Square-root energy law for ion-enhanced etching

A Cl⁺ ion strikes chlorinated gallium arsenide with kinetic energy E. The etch yield Y is the number of Ga and As atoms removed per ion. Two derivations below lead from a cascade yield proportional to nuclear stopping to

Y_c ∝ E^(1−2m),

and, for m = 1/4 with a threshold energy E_th, to

Y = A(√E − √E_th) for E ≥ E_th, Y = 0 for E < E_th.

The first route integrates a power-law cross section over the transferred energy. The second rescales the classical orbit in a power-law potential and integrates over the impact parameter.

1. Conventions and common premises

The ion has mass M₁. Atoms of species j in the surface layer have mass M_j and atomic fraction c_j, with Σ c_j = 1. The index runs over Ga, As and any chlorine held in the layer. Collisions are elastic, binary and nonrelativistic, and the struck atom is initially at rest. In one collision it receives the energy T. Conservation of energy and momentum gives

T = γ_j E sin²(θ/2), γ_j = 4M₁M_j/(M₁ + M_j)²,

where θ is the scattering angle in the centre-of-mass frame. The largest transfer is therefore γ_j E, reached in a head-on collision. With masses of 35.45 amu for Cl, 69.72 amu for Ga and 74.92 amu for As, γ is 0.894 for Cl on Ga and 0.872 for Cl on As.

The nuclear stopping cross section of species j is the transferred energy weighted by the differential cross section:

S_j(E) = ∫ T dσ_j.

For the layer, S = Σ c_j S_j. The cascade premise is

Y_c(E) = Λ S(E),

with Λ independent of E. The composition c_j is also held fixed as E changes. Surface binding and chlorination enter through Λ and c_j, so the energy dependence of Y_c is that of S.

2. First derivation: integration over transferred energy

Step 1. Take the power-law cross section

dσ_j = C_j E^(−m) T^(−1−m) dT, 0 < T ≤ γ_j E, 0 < m < 1,

with the same exponent m for all species and with C_j independent of E and T.

Step 2. Multiply by T and integrate:

S_j = C_j E^(−m) ∫₀^(γ_j E) T^(−m) dT.

The integral converges at its lower limit because m < 1. It equals (γ_j E)^(1−m)/(1 − m), so

S_j = [C_j γ_j^(1−m)/(1 − m)] E^(1−2m).

One factor E^(−m) comes from the cross section, and the factor E^(1−m) comes from the upper limit of the transfer.

Step 3. Sum over the species. Each term carries the same power of E, hence

Y_c = A_m E^(1−2m), A_m = Λ Σ c_j C_j γ_j^(1−m)/(1 − m).

Step 4. Set m = 1/4. Then 1 − 2m = 1/2 and

Y_c = A√E, A = (4/3) Λ Σ c_j C_j γ_j^(3/4).

Step 5. Introduce the threshold. The power law vanishes at E = 0, whereas the etch yield is required to vanish at E_th > 0. As a closure, let the yield above threshold be the cascade yield less an energy-independent offset D:

Y = A√E − D.

The condition Y(E_th) = 0 gives D = A√E_th, and therefore

Y = A(√E − √E_th), E ≥ E_th.

3. Second derivation: scaling of the orbit

Step 1. Let the ion and an atom of species j repel each other with the potential

V(r) = k_j/r^s, k_j > 0, s > 1.

The energy of relative motion is E_c = μ_j E, where μ_j = M_j/(M₁ + M_j). For impact parameter b, conservation of energy and angular momentum gives the scattering angle

θ = π − 2b ∫ dr / {r² √[1 − V(r)/E_c − b²/r²]},

integrated from the distance of closest approach to infinity.

Step 2. Measure lengths in units of

ℓ = (k_j/E_c)^(1/s), with b = ℓβ and r = ℓρ.

Then V/E_c = ρ^(−s) and b²/r² = β²/ρ². The prefactor b dr/r² becomes β dρ/ρ². Neither energy nor potential strength remains in the integral, so θ = Θ_s(β), a function of β and s alone.

Step 3. Write the stopping cross section as an integral over impact parameter, dσ = 2πb db:

S_j = 2π ∫₀^∞ γ_j E sin²(θ/2) b db = 2πγ_j E ℓ² J_s,

J_s = ∫₀^∞ sin²[Θ_s(β)/2] β dβ.

Since ℓ² = (k_j/μ_j E)^(2/s),

S_j = 2πγ_j J_s (k_j/μ_j)^(2/s) E^(1−2/s).

Step 4. Relate s to the scattering exponent m, which is defined by the soft collisions. At large b the path is nearly straight. With x the distance along it and v the relative speed, the transverse impulse is −(1/v) d/db ∫V dx. Division by the relative momentum gives

θ ≈ −(1/2E_c) (d/db) ∫ V(√(x² + b²)) dx,

with x running from −∞ to ∞. Substituting x = bt shows that the integral is proportional to k_j b^(1−s). Thus θ ≈ g_s k_j/(E_c b^s), with g_s a number fixed by s. Insert this in T ≈ γ_j E θ²/4 and solve for b²:

b² = (g_s k_j/2E_c)^(2/s) (γ_j E/T)^(1/s).

Because E_c ∝ E, the area πb² is proportional to E^(−1/s) T^(−1/s). Its differential is proportional to E^(−1/s) T^(−1−1/s) dT. Hence m = 1/s, and

S_j ∝ E^(1−2m).

The same estimate settles convergence. At large β the integrand of J_s falls as β^(1−2s), which is integrable for s > 1. At small β it is bounded by β.

Step 5. For m = 1/4 the potential is k_j/r⁴. The angle can then be written in closed form. Put u = β/ρ:

Θ₄ = π − 2 ∫₀^(u₀) du/√(1 − u² − u⁴/β⁴).

Let w = u₀² be the square of the upper limit, so w + w²/β⁴ = 1. Substitute u = √w sin φ. The radicand becomes

1 − w sin²φ − (1 − w) sin⁴φ = cos²φ [1 + (1 − w) sin²φ].

The factor cos φ cancels against du. Define p = √(1 − w), which runs from 1 for a head-on collision to 0 for a distant one. Then β² = (1 − p²)/p and

Θ₄ = π − 2√(1 − p²) K(−p²),

where K(n) = ∫₀^(π/2) dφ/√(1 − n sin²φ). Since β dβ = −(1 + p²)dp/(2p²),

J₄ = (1/2) ∫₀¹ cos²[√(1 − p²) K(−p²)] (1 + p²)/p² dp = 0.2984.

The stopping cross section is therefore

S_j = 2πγ_j J₄ √(k_j/μ_j) √E.

Summing over species gives Y_c = A√E, now with

A = 2πΛJ₄ Σ c_j γ_j √(k_j/μ_j).

Step 6. Introduce the threshold through the growth of the yield. Let the marginal yield above threshold be that of the cascade, and let it be zero below:

dY/dE = A/(2√E) for E > E_th, dY/dE = 0 for E < E_th.

Require Y to be continuous at E_th and zero below it. Integration from E_th to E gives

Y = ∫_(E_th)^E A dE′/(2√E′) = A(√E − √E_th).

4. Agreement of exponents, difference of prefactors

Both routes give √E, but their coefficients differ when they describe the same potential k_j/r⁴. For this potential the straight-path integral is πk_j/(2b³), which gives g₄ = 3π/4. Step 4 of the second route then fixes the constant of the first:

C_j = (π/4) √(3πk_j/8μ_j) γ_j^(1/4).

Insertion in the first route gives

S_j = (π/3) γ_j √(3πk_j/8μ_j) √E.

The ratio of this result to the full-orbit result is

√(3π/8)/(6J₄) = 0.606.

The ratio contains neither energy nor masses. Extending the soft-collision cross section up to T = γ_j E therefore changes A but leaves the exponent unchanged.

The full-orbit coefficient also separates the contributions of the two sublattices. If k_Ga and k_As are assumed equal, the stopping cross section per Ga atom divided by that per As atom is

(γ_Ga/γ_As) √(μ_As/μ_Ga) = 1.04.

This ratio belongs to the equal-strength model. It is independent of energy, so the sum over Ga and As retains the square-root form.

5. Using the threshold law

Two yields at different energies, both above threshold, determine A and E_th. If Y_a and Y_b belong to E_a and E_b, subtraction eliminates the threshold:

A = (Y_b − Y_a)/(√E_b − √E_a).

Either yield then gives

√E_th = √E_a − Y_a/A.

Consider a model GaAs surface under Cl⁺ with assumed yields of 0.6 at 100 eV and 1.7 at 400 eV. The equations give A = 0.110 eV^(−1/2) and E_th = 20.7 eV. At 225 eV the model yield is 1.15.

The local exponent above threshold follows by differentiation:

d ln Y/d ln E = 1/{2[1 − √(E_th/E)]}.

It exceeds 1/2 at every finite E > E_th and tends to 1/2 as E/E_th → ∞. In the model it is 0.917 at 100 eV and 0.647 at 400 eV. A straight line through the two yields on logarithmic axes would thus give an exponent above 1/2, although the underlying stopping power law has exponent 1/2.

6. What each route assumes

Both routes assume:

• elastic binary collisions with atoms initially at rest;
• a yield proportional to nuclear stopping, with Λ independent of E;
• a layer composition independent of E;
• one scattering exponent for all species in the layer, with m = 1/4 for the square-root law.

The first route further assumes the form E^(−m) T^(−1−m) over the whole interval up to γ_j E. It needs no potential. Its threshold closure is an energy-independent offset.

The second route further assumes classical motion in a repulsive potential k_j/r^s at all distances that contribute to J_s. It does not assume a power-law cross section for hard collisions. The straight-path estimate identifies m with 1/s and establishes convergence, while the stopping integral uses the full orbit. Its threshold closure is that the marginal cascade yield is retained above E_th.

The two closures are equivalent: differentiating the offset form gives the marginal form, and integrating the marginal form restores the offset. Each is a premise added to the stopping law. A zero at E_th does not by itself select the result, since

Y′ = A√E (1 − E_th/E)

also vanishes there and has the same leading term A√E at high energy. For E > E_th its ratio to the working law is

Y′/Y = 1 + √(E_th/E).

The two forms therefore differ at every finite energy above threshold. The working law follows from the stopping exponent 1/2 together with the constant-offset closure, or equivalently with the marginal-yield closure.

The working law Y is compared with the alternative Y′ and the cascade yield A√E as functions of ion energy, all with the model values A = 0.110 eV^(−1/2) and E_th = 20.7 eV. Both threshold forms are set to zero below E_th. Above it, Y stays a constant distance below the cascade yield, whereas Y′ rises more steeply from threshold and draws closer to the cascade yield as E increases.

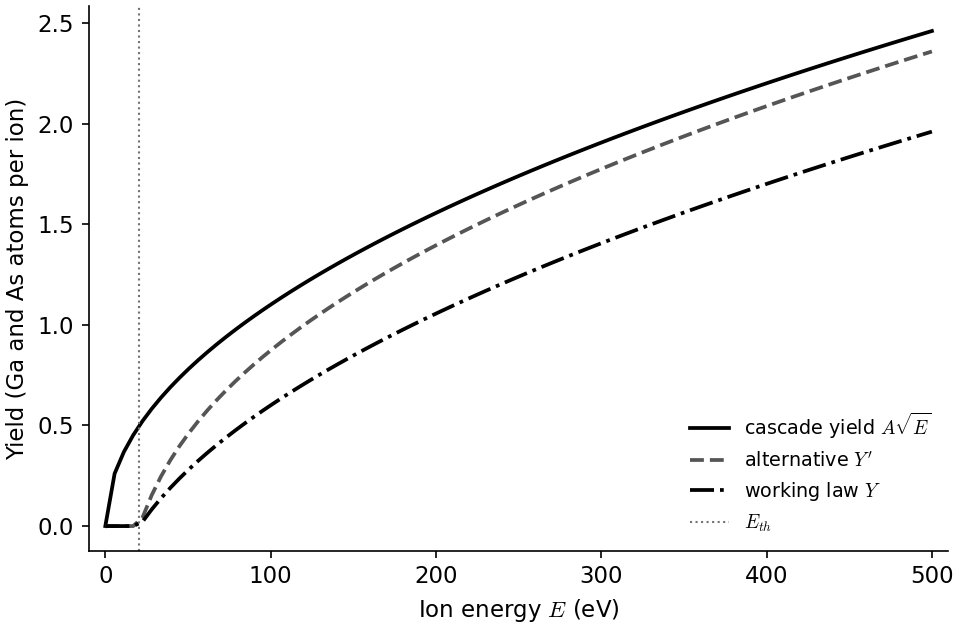

